# Where local exchange is good enough for two electrons

Two electrons share one orbital, with density $n\propto e^{-r^2/d^2}$. Their exchange energy can be computed exactly, or estimated locally by treating each point as part of a uniform electron gas of the same density. The repulsion $K/u$ at separation $u$ is split at a length of about $1/\omega$ into a short-range and a long-range part. For each part, the exact and local energies use the same interaction.

**1. Where is the local formula good to 5 %?**

Follow each solid curve into the grey band; the dotted lines mark the entries. The short-range part qualifies for $\omega d\gtrsim1.25$, so $1/\omega$ must be below about $0.8\,d$. The long-range part qualifies for $\omega d\lesssim0.075$, or $1/\omega$ above about $13\,d$. The full repulsion never qualifies. These limits belong to this Gaussian density.

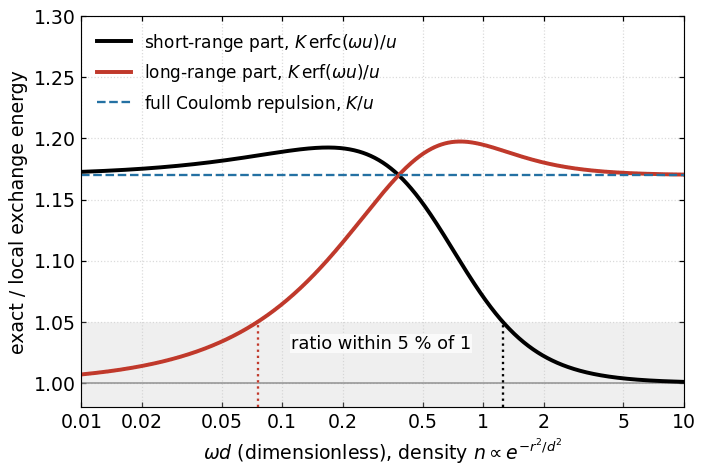

**2. Why does the formula succeed at two opposite ends?**

Exchange energy is the interaction of each electron with its exchange hole, the density removed around it by exchange. The local formula borrows the hole of a uniform gas, which has two properties right.

- *Its depth at the electron.* This is $n/2$ in both cases. A very short-ranged repulsion feels little else, so the black curve approaches 1 on the right.
- *Its total content.* This is one missing electron in both cases. When $\omega$ is small, $K\,\mathrm{erf}(\omega u)/u$ is nearly constant across the density and only this total counts, so the red curve approaches 1 on the left.

In between, the shape of the hole matters, and there the borrowed hole is wrong.

**3. Why do all three lines meet at one point?**

The two parts add up to the full repulsion, in the exact energy and in the local one. The full ratio is therefore an average of the two partial ratios, weighted by each part's share of the local energy. If one part has the full ratio, the other must have it too. Everywhere else the dashed line has to run between the solid curves, as it does on both sides of the crossing.

**4. At the black dotted line, how much of the exchange is the local formula handling well?**

The averaging rule works like a lever. Go straight up from the dotted line and compare two distances: from red down to dashed, and from red down to black. The first divided by the second is the short-range share of the local energy, roughly one seventh.

So the 5 % accuracy covers only a small part of the exchange. That suggests a division of labour: use the local formula for the short-range part and compute the long-range part exactly. The remaining error is $0.05/7\approx0.007$ of the full local energy. Using the local formula for everything costs the height of the dashed line above 1, more than twenty times as much.